SPLIT-OPERATOR PROPAGATOR FOR THE DIRAC EQUATION AND ITS ERROR

1. Premises and conventions

An electron of mass m and charge −e obeys iħ ∂ψ/∂t = (H₀ + V)ψ, with

H₀ = c α·p + β mc²,  p = −iħ∇.

The Hermitian 4×4 matrices satisfy β² = 1, βα_i = −α_iβ and

α_iα_j = δ_ij + i ε_ijk Σ_k,

where repeated indices are summed and Σ_k is the Pauli matrix σ_k repeated on both two-component blocks. The potential energy V(r,t) is a real function times the unit matrix; there is no vector potential. V is smooth in r and t. The states are smooth and decay fast enough that every operator product below acts on them, with fourth-order remainders bounded uniformly over the time interval considered. A dot denotes ∂/∂t, [A,B] = AB − BA, and ‖·‖ is the norm of a state or, for a bounded operator, the operator norm.

The time step is τ > 0. Within a step, time is counted from its start, so V(0) and V(τ) are the potentials at its two ends.

2. The free propagator in closed form

In the square of H₀ the mixed terms cancel because β anticommutes with each α_i. The product (α·p)² equals p², because the components of p commute and the antisymmetric part therefore vanishes. Hence

H₀² = c²p² + m²c⁴ = E_p²,  E_p = √(c²p² + m²c⁴) ≥ mc² > 0.

E_p commutes with H₀ and has an inverse. Even powers of H₀ are H₀²ⁿ = E_p²ⁿ, and odd powers are H₀²ⁿ⁺¹ = (H₀/E_p) E_p²ⁿ⁺¹. At each fixed momentum the exponential series converges, and its even and odd parts sum to

U₀(τ) = exp(−iH₀τ/ħ) = cos(E_pτ/ħ) − i (H₀/E_p) sin(E_pτ/ħ).  (1)

In momentum space this is a 4×4 matrix at each p. It is unitary, since (H₀/E_p)² = 1 gives U₀†U₀ = cos² + sin² = 1.

3. The split step

The symmetric (Strang) step is

S(τ) = exp[−iV(τ)τ/(2ħ)] U₀(τ) exp[−iV(0)τ/(2ħ)].  (2)

The outer factors are phases in position space because V is real. S is a product of three unitary operators and is therefore unitary for every τ.

Let U(τ) be the propagator of the full equation over the same step. Define the potential in the interaction picture,

W(s) = U₀†(s) V(s) U₀(s).

Then U(τ) = U₀(τ)G(τ), where iħ dG/dτ = W(τ)G and G(0) = 1. Moving U₀ to the left in (2) gives

S(τ) = U₀(τ) exp[−iτW(τ)/(2ħ)] exp[−iτW(0)/(2ħ)].  (3)

The comparison of S with U is thus a comparison of the last two factors in (3) with G.

4. Local error through third order

Write W(s) = W₀ + sW₁ + s²W₂/2 + O(s³). Iterating the integral equation for G gives

G = 1 − (i/ħ)∫W(s)ds − (1/ħ²)∬W(s₁)W(s₂)ds₂ds₁ + (i/ħ³)∭W(s₁)W(s₂)W(s₃)ds₃ds₂ds₁ + O(τ⁴),

with τ > s₁ > s₂ > s₃ > 0. The required integrals are

∫₀^τ s² ds = τ³/3,
∬ s₁ ds₂ds₁ = τ³/3,
∬ s₂ ds₂ds₁ = τ³/6,
∭ ds₃ds₂ds₁ = τ³/6.

They yield

G = 1 − (i/ħ)(τW₀ + τ²W₁/2 + τ³W₂/6)
  − (1/ħ²)[τ²W₀²/2 + τ³(W₁W₀/3 + W₀W₁/6)]
  + iτ³W₀³/(6ħ³) + O(τ⁴).

Now expand the two exponentials in (3). The terms linear in W are

−(iτ/2ħ)[W(τ) + W(0)] = −(i/ħ)(τW₀ + τ²W₁/2 + τ³W₂/4) + O(τ⁴).

The quadratic terms are

−(τ²/4ħ²)[W(τ)²/2 + W(τ)W(0) + W(0)²/2]
= −(1/ħ²)[τ²W₀²/2 + τ³(3W₁W₀ + W₀W₁)/8] + O(τ⁴).

The cubic terms sum to iτ³W₀³/(6ħ³), as in G. Subtracting G and using 1/4 − 1/6 = 1/12, 3/8 − 1/3 = 1/24 and 1/8 − 1/6 = −1/24 gives

S − U = −τ³ { (i/12ħ) W₂ + (1/24ħ²) [W₁,W₀] } + O(τ⁴).  (4)

The prefactor U₀(τ) = 1 + O(τ) changes (4) at fourth order. Differentiation of W at s = 0 gives W₀ = V and

W₁ = (i/ħ)[H₀,V] + V̇,
W₂ = −(1/ħ²)[H₀,[H₀,V]] + (2i/ħ)[H₀,V̇] + V̈,

where V and its time derivatives are taken at the start of the step.

5. The commutators for an electrostatic potential

Let F = ∇V. Since V commutes with α and β, and [p,V] = −iħF,

[H₀,V] = −iħc α·F.  (5)

This contains no derivative operator, so it commutes with V:

[V,[V,H₀]] = 0.

V̇ also commutes with V. Therefore [W₁,W₀] = 0, and the second term of (4) vanishes.

The remaining double commutator is

[H₀,[H₀,V]] = −iħc { c[α·p, α·F] + mc²[β, α·F] }.

Anticommutation gives [β, α·F] = 2β α·F. For the kinetic part,

[α·p, α·F] = α_iα_j p_iF_j − α_jα_i F_jp_i.

Its δ_ij part is p·F − F·p = −iħ∇²V. Its antisymmetric part is i ε_ijk Σ_k(p_iF_j + F_jp_i). A gradient has no curl, so ε_ijk p_iF_j = ε_ijk F_jp_i, and this part becomes −2iΣ·(F×p). Collecting terms,

[H₀,[H₀,V]] = −ħ²c²∇²V − 2ħc² Σ·(∇V×p) − 2iħmc³ β α·∇V.  (6)

Because (β α·F)² = −F², the last term has the eigenvalues ±2ħmc³|∇V| at each point.

Equation (5) applied to V̇ gives [H₀,V̇] = −iħc α·∇V̇. Inserting this and (6) into (4) yields the local error

S − U = −(iτ³/12ħ) { c²∇²V + (2c²/ħ)Σ·(∇V×p) + (2imc³/ħ)β α·∇V + 2c α·∇V̇ + V̈ } + O(τ⁴).  (7)

6. From one step to a finite time

Let S_k and U_k be the split and full propagators over step k, and let N = T/τ be the number of steps in a fixed time T. The telescoping identity is

S_N…S₁ − U_N…U₁ = Σ_k S_N…S_{k+1}(S_k − U_k)U_{k−1}…U₁.

The factors to the left of each difference are unitary, and those to the right produce the true state at the start of step k. If the leading local error on every such state has norm at most b, then

‖ψ_split(T) − ψ(T)‖ ≤ (T/τ)b + O(Tτ³).  (8)

Since b is proportional to τ³, the bound at fixed T is of order τ². This is second-order convergence as τ → 0.

To evaluate b, let F_m, L_m and D_m bound |∇V|, |∇²V| and |∇V̇|, and let ‖V̈ψ‖ ≤ A_m. Let P bound the root-mean-square momentum. At a given point choose the third axis along F. Then

|Σ·(F×p)ψ| = |F| |Σ₂p₁ψ − Σ₁p₂ψ| ≤ |F| (|p₁ψ| + |p₂ψ|) ≤ √2 |F| (|p₁ψ|² + |p₂ψ|²)^(1/2).

Integrating the square over space gives ‖Σ·(F×p)ψ‖ ≤ √2 F_mP. By the triangle inequality, (7) is bounded by

b = (τ³/12ħ) { c²L_m + 2√2 c²F_mP/ħ + 2mc³F_m/ħ + 2cD_m + A_m }.  (9)

7. The role of the time ħ/mc²

The limit τ → 0 does not show at which step the quadratic law sets in. That scale follows from a static potential treated to first order in V, with τ kept finite. Let b and a label different initial and final eigenstates of H₀ with signed energies E_b and E_a, let V_ab be their finite matrix element, and put ω = (E_a − E_b)/ħ ≠ 0.

Over one step, the full and split first-order amplitudes in the interaction picture are

−(i/ħ)V_ab ∫₀^τ exp(iωs)ds = −(i/ħ)V_ab exp(iωτ/2) (2/ω) sin(ωτ/2),
−(i/ħ)V_ab (τ/2)[1 + exp(iωτ)] = −(i/ħ)V_ab exp(iωτ/2) τ cos(ωτ/2).

Later steps multiply both amplitudes by the same phases exp(iωnτ). Where the full amplitude is nonzero, the ratio of split to full amplitude is therefore the same after any number of steps:

Q(x) = x cot x,  x = ωτ/2.  (10)

To first order, splitting replaces V_ab by Q V_ab. For small x,

Q = 1 − x²/3 − x⁴/45 + O(x⁶).

The quadratic term equals −(ωτ)²/12, in agreement with (4), because [H₀,[H₀,V]]_ab = (E_a − E_b)²V_ab.

For two states of positive energy, ω is set by the difference of their energies. For states of opposite sign, |ω| ≥ 2mc²/ħ, so |x| ≥ mc²τ/ħ. The quadratic error law for such a pair requires |x| ≪ 1, which implies

τ ≪ ħ/mc².  (11)

Condition (11) is also sufficient when both momenta are small compared with mc. For larger momenta the condition is τ ≪ 2/|ω|.

At ωτ = 2πn with a nonzero integer n, the full amplitude vanishes after every step, whereas each split step contributes −(i/ħ)V_abτ with the same phase. The spurious amplitude then grows in proportion to the number of steps. On a momentum grid whose largest free energy is E_max, |ω| ≤ 2E_max/ħ. The condition

τ < πħ/E_max  (12)

therefore excludes these first-order resonances.

8. Numerical illustration: Fe²⁵⁺ in an X-ray pulse

The model has one electron, a fixed nucleus of charge number Z = 26, and a spatially uniform pulse field on the flat part of its envelope:

V(r,t) = −κ/√(r² + a²) + eℰz cos(Ωt),  κ = Ze²/(4πε₀).

The assumed softening length is a = 0.01 Å. The chosen photon energy is ħΩ = 7000 eV, and the field amplitude is ℰ = 10¹³ V/m. The root-mean-square momentum is assumed to stay below P = Zħ/a₀, and the root-mean-square value of z below d = 3a₀/Z, where a₀ is the Bohr radius.

The core force is κr/(r² + a²)^(3/2). It is largest at r = a/√2, where it equals 2κ/(3√3 a²). The Laplacian of the core potential is 3κa²/(r² + a²)^(5/2), with maximum 3κ/a³ at r = 0; the pulse term has zero Laplacian. The bounds in (9) are thus

F_m = 2κ/(3√3 a²) + eℰ,  L_m = 3κ/a³,
D_m = eℰΩ,  A_m = eℰΩ²d.

The maximum core force is 1.44 × 10⁷ eV/nm, and the pulse force amplitude is 10000 eV/nm.

For τ = 10⁻²² s, the contributions to b are

Laplacian term: 1.28 × 10⁻⁶
spin-orbit term: 2.28 × 10⁻⁷
mass term with β α·∇V: 8.50 × 10⁻⁷
term with ∇V̇: 8.07 × 10⁻¹²
term with V̈: 8.74 × 10⁻¹³
sum b: 2.36 × 10⁻⁶

Over T = 10⁻¹⁸ s, the leading part of (8) bounds the norm of the state error by 0.0236. Halving τ divides this leading bound by four.

The relativistic time scale is ħ/mc² = 1.29 × 10⁻²¹ s. Consider a negative-energy and a positive-energy free state with opposite momenta of magnitude P. For this pair |ω| = 2E_P/ħ and x = E_Pτ/ħ. For comparison, take two positive-energy states whose energies differ by ħΩ; for them x = Ωτ/2. Equation (10) gives:

τ = 10⁻²² s
  opposite energy signs: x = 0.0790, Q = 0.9979, 1 − x²/3 = 0.9979
  both energies positive: 1 − Q = 9.43 × 10⁻⁸

τ = 10⁻²¹ s
  opposite energy signs: x = 0.790, Q = 0.783, 1 − x²/3 = 0.792
  both energies positive: 1 − Q = 9.43 × 10⁻⁶

τ = 3 × 10⁻²¹ s
  opposite energy signs: x = 2.37, Q = −2.44, 1 − x²/3 = −0.873
  both energies positive: 1 − Q = 8.48 × 10⁻⁵

At the largest of these steps the coupling between the energy signs has the wrong sign and exceeds the true coupling in magnitude. The first spurious resonance of this pair lies at τ = πħ/E_P = 3.98 × 10⁻²¹ s.

The coupling between opposite energy signs falls away from the quadratic law and changes sign as the step grows beyond ħ/mc², while the coupling between the two positive-energy states stays close to its true value. The curves show the ratio Q of (10) against τ for the two pairs above, with P = Zħ/a₀ for Z = 26 and ħΩ = 7000 eV held fixed, and the approximation 1 − x²/3 for the pair of opposite signs.

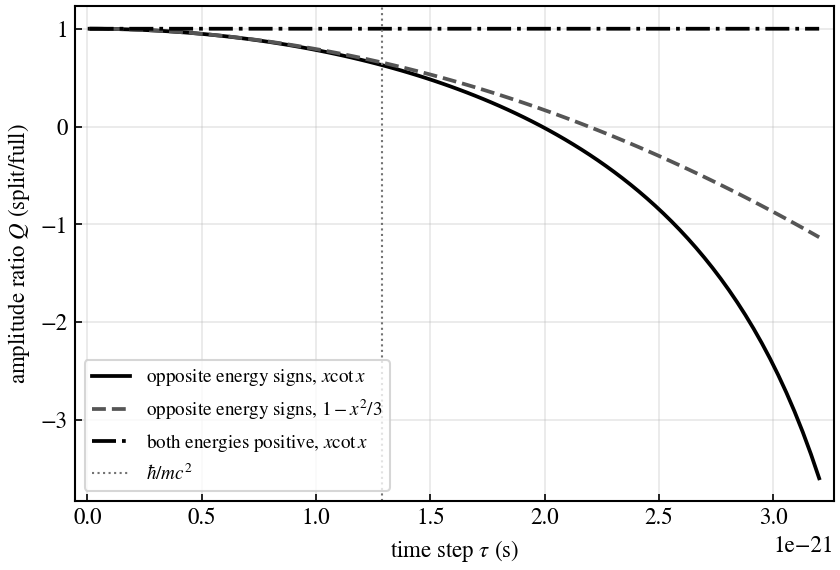

